Dear colleague,

In the Mayadas–Shatzkes model, the fraction of its resistance that a plated line loses during self-annealing is fixed by one dimensionless number and by the factor by which the grains grow. I derive the limits and crossovers below, then evaluate them for a model of your copper line, with grain size $D$ = 30 nm and reflection coefficient $R$ = 0.3.

## Premises and dimensional analysis

Take a degenerate free-electron gas in linear response, with density $n$, mass $m$, Fermi velocity $v_F$ and bulk relaxation time $\tau$. Its mean free path is $\lambda=v_F\tau$ and its bulk resistivity is $\rho_0=m/(ne^2\tau)$. The walls of the line reflect specularly, so its width does not enter. Treat the electrons semiclassically, by the Boltzmann equation, with $k_FD\gg1$ and $k_F\lambda\gg1$, where $k_F=mv_F/\hbar$. The density then enters the conductivity as a prefactor that cancels in $\rho/\rho_0$, and dimensional analysis makes this ratio a function of $\lambda/D$ and $R$.

The boundaries are delta-function barriers perpendicular to the current, at uncorrelated positions with mean spacing $D$. Let $\mu$ be the cosine of the angle between an electron's velocity and the line. To lowest order in the barrier strength, a plane reflects with probability $p/\mu^2$, where $p$ is the value at normal incidence. The electron meets $v_F|\mu|/D$ planes per unit time, and reversals relax the current at twice the reflection rate. The model adopts the resulting rate, $2pv_F/(D|\mu|)$, at all angles.

I define $R$ by the convention $R/(1-R)=2p$, so it parametrises this rate and is distinct from $p$. The total rate is then

$$\frac1{\tau(\mu)}=\frac1\tau\left(1+\frac{\alpha}{|\mu|}\right),\qquad \alpha=\frac{\lambda}{D}\,\frac{R}{1-R}.$$

The two dimensionless groups have merged into one. In the Boltzmann conductivity each direction contributes in proportion to $\mu^2\tau(\mu)$, so

$$f(\alpha)\equiv\frac{\rho_0}{\rho}=3\int_0^1\frac{\mu^3\,d\mu}{\mu+\alpha}=1-\frac32\alpha+3\alpha^2-3\alpha^3\ln\left(1+\frac1\alpha\right).$$

I write $g=1/f=\rho/\rho_0$.

## The two limits

For $\alpha\ll1$, use $\ln(1+1/\alpha)=\ln(1/\alpha)+O(\alpha)$ and invert the series:

$$g=1+\frac32\alpha-\frac34\alpha^2+\alpha^3\left(3\ln\frac1\alpha-\frac{45}{8}\right)+\dots$$

The fractional excess resistivity is $3\alpha/2$, with a leading relative correction $-\alpha/2$.

For $\alpha\gg1$, expand the integrand in $\mu/\alpha$. This gives $f=3/(4\alpha)-3/(5\alpha^2)+1/(2\alpha^3)-\dots$, and hence

$$g=\frac43\alpha+\frac{16}{15}-\frac{8}{225\,\alpha}+O(\alpha^{-2}).$$

The leading term $4\alpha/3$ has a relative correction $4/(5\alpha)$.

To connect the limits, define $I_k=\int_0^1\mu^3(\mu+\alpha)^{-k}d\mu$. Then $f=3I_1$, $f'=-3I_2$ and $f''=6I_3$, and the Cauchy–Schwarz inequality gives

$$g''=\frac{18\,(I_2^2-I_1I_3)}{f^3}<0.$$

Since $g$ is concave, both its slope and the ratio $c(\alpha)=(g-1)/\alpha$ fall monotonically from $3/2$ to $4/3$. For every $\alpha>0$,

$$1+\frac43\alpha<g<1+\frac32\alpha.$$

## Each parameter in turn

**Grain size.** The length that sets the scale is $\ell=\lambda R/(1-R)$, since $\alpha=\ell/D$. The excess resistivity is $\rho-\rho_0=c\,\rho_0\ell/D$. It therefore scales as $1/D$ for both coarse and fine grains, with prefactors in the ratio $9/8$.

**Reflection coefficient.** At fixed $\lambda/D$, substitution in the two series gives

$$g-1=\frac{3\lambda R}{2D}\left[1+\left(1-\frac{\lambda}{2D}\right)R+\dots\right]\qquad(R\to0),$$

$$g=\frac{4\lambda}{3D(1-R)}+\frac{16}{15}-\frac{4\lambda}{3D}+O(1-R)\qquad(R\to1).$$

The correction at small $R$ changes sign at $\lambda=2D$.

**Mean free path.** The product $\rho_0\lambda=mv_F/(ne^2)$ is independent of $\tau$, and so is $\rho_b\equiv\alpha\rho_0$. The limits become

$$\rho=\rho_0+\frac32\rho_b-\frac{3\rho_b^2}{4\rho_0}+\dots\qquad(\lambda\to0),$$

$$\rho=\frac43\rho_b+\frac{16}{15}\rho_0+\dots\qquad(\lambda\to\infty).$$

At fixed $\rho_b$, the slope $\partial\rho/\partial\rho_0=g-\alpha g'$ has the positive derivative $-\alpha g''$, so it rises with $\alpha$ from 1 to $16/15$. If temperature changes $\tau$ and nothing else, $d\rho/dT$ exceeds its bulk value by less than one part in fifteen.

## Crossovers and numbers

There are two crossovers. The first is between the limiting forms: the lines $1+3\alpha/2$ and $16/15+4\alpha/3$ meet at $\alpha=2/5$. By concavity both lie above $g$; the gap to the first grows with $\alpha$ and the gap to the second shrinks. The lower of the two thus misses $g$ most at their intersection, where it is 2.3% too high.

The second is where the excess equals the bulk resistivity, $g=2$. The bounds place it between $\alpha=2/3$ and $3/4$, and the root is 0.720.

I assume a mean free path of 40 nm, so the following numbers belong to the model rather than to copper itself. With your $D$ and $R$, $\ell$ = 17.1 nm, $\alpha$ = 0.571 and $\rho/\rho_0$ = 1.798. The line lies between the two crossovers. Each entry below is the value that reaches a crossover with the other two parameters held fixed.

| Crossover | $D$ (nm) | $R$ | $\lambda$ (nm) |
|---|---|---|---|
| Limiting lines meet | 42.9 | 0.231 | 28 |
| Resistivity doubles | 23.8 | 0.351 | 50.4 |

At your $\alpha$ the truncated series perform as follows.

| Form | $\rho/\rho_0$ | Error (%) |
|---|---|---|
| $1+3\alpha/2$ | 1.857 | 3.3 |
| $1+3\alpha/2-3\alpha^2/4$ | 1.612 | -10.3 |
| $4\alpha/3$ | 0.762 | -57.6 |
| $4\alpha/3+16/15$ | 1.829 | 1.7 |

The quadratic term makes the small-$\alpha$ estimate worse here. The large-$\alpha$ line with its constant is the best of the four, although $\alpha<1$.

## The self-annealing drop

Model self-annealing as uniform growth from $D$ to $GD$, with $R$, $\lambda$ and the dimensions of the line unchanged. With $\alpha$ denoting the initial value, the fractional drop in resistance is

$$\delta=1-\frac{g(\alpha/G)}{g(\alpha)},\qquad \delta_\infty=\lim_{G\to\infty}\delta=1-f(\alpha).$$

The two series give

$$\delta=\frac32\alpha\left(1-\frac1G\right)\left[1-\left(2+\frac1{2G}\right)\alpha+\dots\right]\qquad(\alpha\ll1),$$

$$\delta=\left(1-\frac1G\right)\left[1-\frac{4}{5\alpha}+\dots\right]\qquad(\alpha\gg G).$$

In the second regime the leading term depends on the growth factor and has lost all dependence on $R$ and $\lambda$.

The drop rises from nearly zero at small $\alpha$ and levels off at $1-1/G$, as the curves of $\delta$ against the initial $\alpha$ show for fixed growth factors $G=2$ and $G$ = 10. Both stay below the ceiling $\delta_\infty=1-f(\alpha)$, which tends to 1. Your line, marked at $\alpha$ = 0.571, lies on the rising part, where the drop depends on both $\alpha$ and $G$.

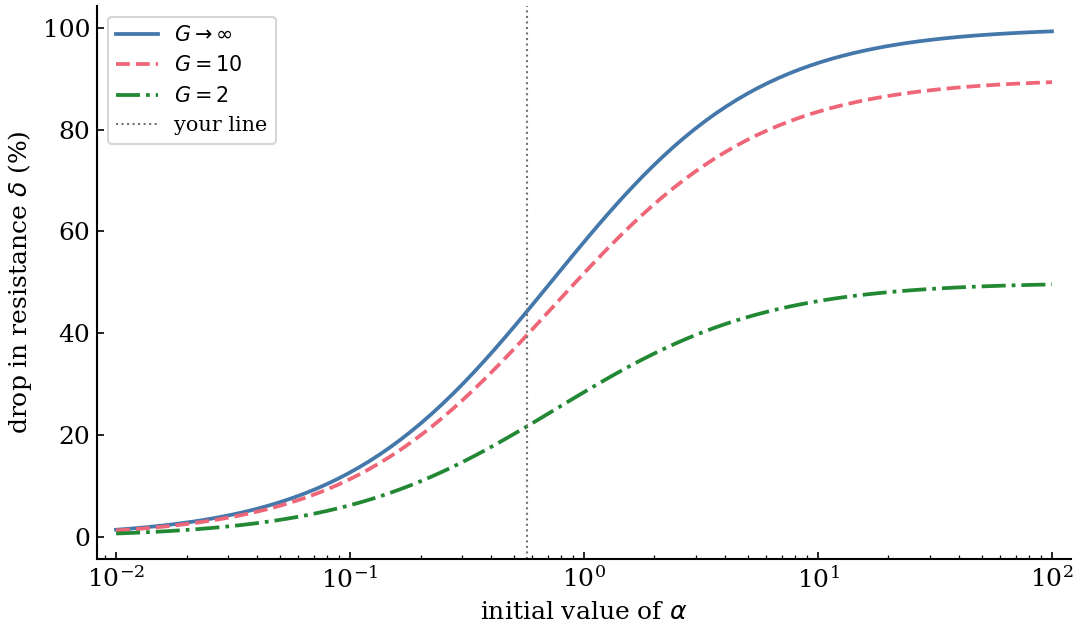

For slight growth, $\delta\simeq s(G-1)$, where $s=\alpha g'/g$ is 0.432 for your line. For large growth, $\delta_\infty-\delta\simeq3\alpha f(\alpha)/(2G)$. An assumed final grain size of 300 nm leaves $\rho/\rho_0$ = 1.084. The drop is then 39.7%, against a ceiling of 44.4%.

Half the ceiling is reached when $g(\alpha/G)-1=[g(\alpha)-1]/2$, that is, at

$$G_{1/2}=\frac{2\,c(\alpha/G_{1/2})}{c(\alpha)}.$$

Because $c$ decreases from $3/2$ to $4/3$, we have $2<G_{1/2}<9/4$ for every $\alpha$. Your line gives 2.04, or a grain size of 61.1 nm.

If we further assume parabolic growth, $G=(1+t/t_0)^{1/2}$ with a time constant $t_0$, the drop begins as $st/(2t_0)$. It reaches half its ceiling at $t/t_0=G_{1/2}^2-1$, here 3.15, and approaches the ceiling with a remainder proportional to $t^{-1/2}$.

## What your resistance data determine

The ceiling $\delta_\infty$, which is the limit of the drop as $G\to\infty$, gives $g-1=\delta_\infty/(1-\delta_\infty)$, so the bounds on $g$ invert to

$$\frac23\,\frac{\delta_\infty}{1-\delta_\infty}<\alpha<\frac34\,\frac{\delta_\infty}{1-\delta_\infty}.$$

For the ceiling above, this brackets $\alpha$ between 0.532 and 0.598. A measured initial grain size then yields $\ell$, but it does not separate $R$ from $\lambda$. Halving $\lambda$ and replacing $R$ by $2R/(1+R)$, here 0.462, leaves $\ell$ and the whole curve $\delta(G)$ unchanged. To extract $R$ from the drop, you need an independent value of $\lambda$.